# How many grid points does this barrier need?

You want the transmission probability $T$ of a particle through a rectangular barrier, correct to ±0.003 at every energy drawn, with as few grid points as possible. The Schrödinger equation is solved on a three-point grid of spacing $h$. The leads are included exactly, so $h$ is the only source of error.

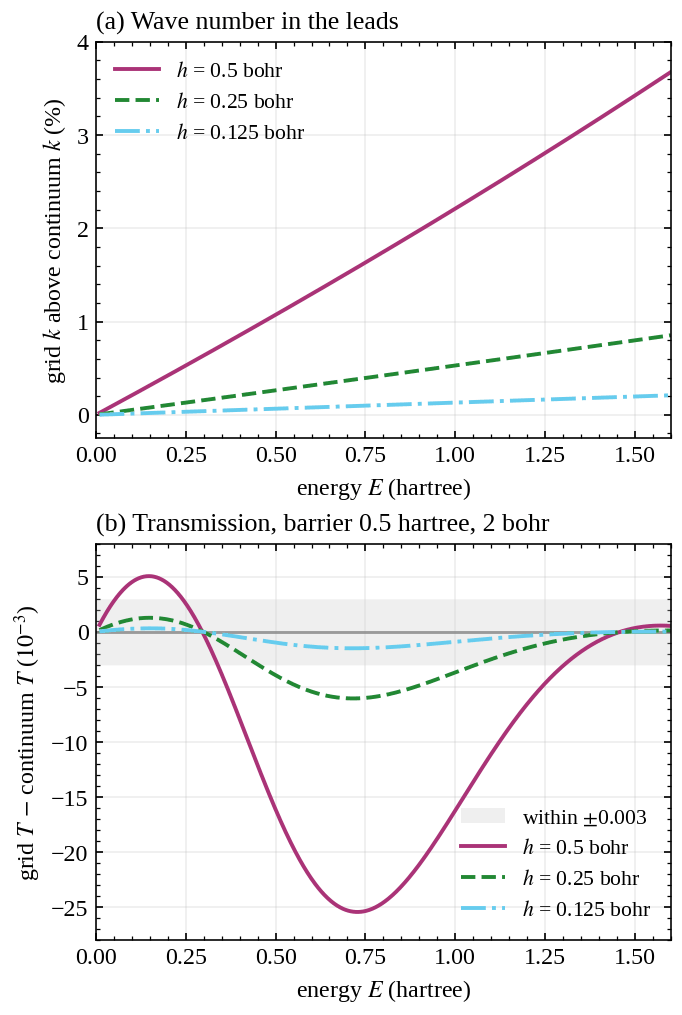

## From the trough to a spacing

In panel (b), the green dashed curve ($h=0.25$ bohr) leaves the grey band. Its lowest point lies at $-6.0\pm0.2$ on the axis, in units of $10^{-3}$; the band ends at $-3$.

The leading grid error scales as $h^2$. To check this, divide the depth of the magenta trough by that of the green one: halving $h$ should give a ratio near four. The largest acceptable spacing is then

$$h_{\max}=0.25\sqrt{\frac{3}{6.0}}=0.177\pm0.003\ \text{bohr}.$$

The barrier is 2 bohr wide and must hold a whole number $M$ of grid cells:

$$M\ge\frac{2}{0.177}=11.3\pm0.2.$$

**Choose 12 points, $h=1/6$ bohr.** The expected worst error is $6.0\times(8/12)^2=2.7\pm0.1$, inside the band. Eleven points would give $3.2\pm0.1$, just outside. The reading uncertainty therefore doesn't change the choice, and you save a quarter of the 16 barrier points behind the light blue curve.

## Where to test convergence

Run your check at the energy of the trough. Then find the energy, left of the trough, where all three curves pass through zero almost together. A test there would approve even the magenta grid, although panel (a) shows that its wave number is still too large at that energy. The errors in $T$ cancel there, so agreement between successive grids says little about the rest of the spectrum.

For another barrier height or width, locate the trough again before choosing $h$.